# Twelve levels in a thicker film

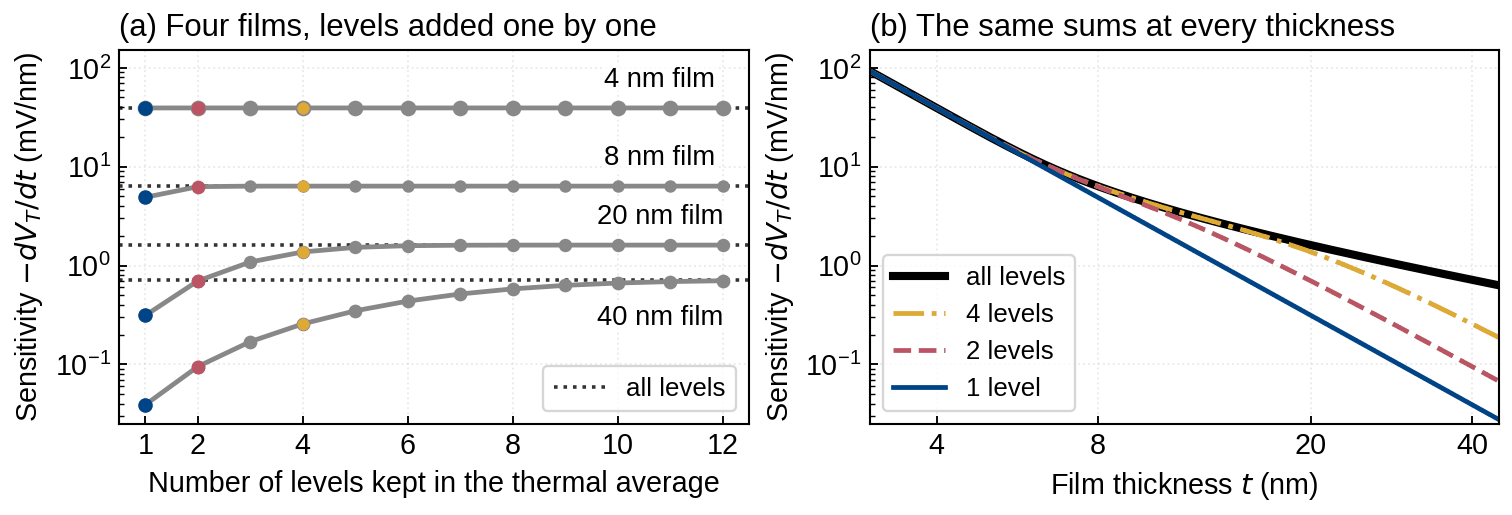

A model transistor film of thickness $t$ has impenetrable walls and a dilute electron gas at 300 K. At fixed electron density, its threshold voltage $V_T$ obeys

$$-\frac{dV_T}{dt}=\frac{2\langle E\rangle}{qt},\qquad E_n=n^2E_1\propto\frac{n^2}{t^2},$$

where $\langle E\rangle$ is the thermal mean confinement energy over the levels kept and $q$ is the elementary charge.

In panel (a), follow the 40 nm film to its twelfth point and compare it with the dotted line. Now imagine a 12-level curve in panel (b), continued to films far thicker than those drawn. What does it finally do?

**A.** It stays on the black curve.

**B.** It runs parallel to the blue line, at a fixed ratio above it.

**C.** It merges with the blue line.

**D.** It settles to a slope between those of the black and blue curves.

## Answer: B

Panel (a) shows that thicker films need more levels. Panel (b) shows what happens when the supply runs out: the dashed curve leaves the black one and turns parallel to the blue.

As $t$ grows, the level spacings shrink far below $kT$, and the $M$ levels kept become equally populated. Their mean energy is then

$$\langle E\rangle\to E_1\,\frac{(M+1)(2M+1)}{6}.$$

This is a constant times $E_1$, so the sensitivity falls as $t^{-3}$ for any finite $M$. The ratio to the blue line tends to 2.5 for two levels; check how close the 40 nm points in (a) already come. For twelve levels it tends to about 54.

**Why not A?** Convergence at one thickness doesn't carry over to thicker films. The four-level sum is converged at 8 nm, yet look where it lies at 40 nm.

**Why not C?** Merging needs a ratio of 1, but the gap between dashed and blue opens with thickness.

**Why not D?** Extra levels delay the bend and raise the final line, without changing its power. Only the unlimited sum lets $\langle E\rangle$ approach $kT/2$, which gives $1/t$.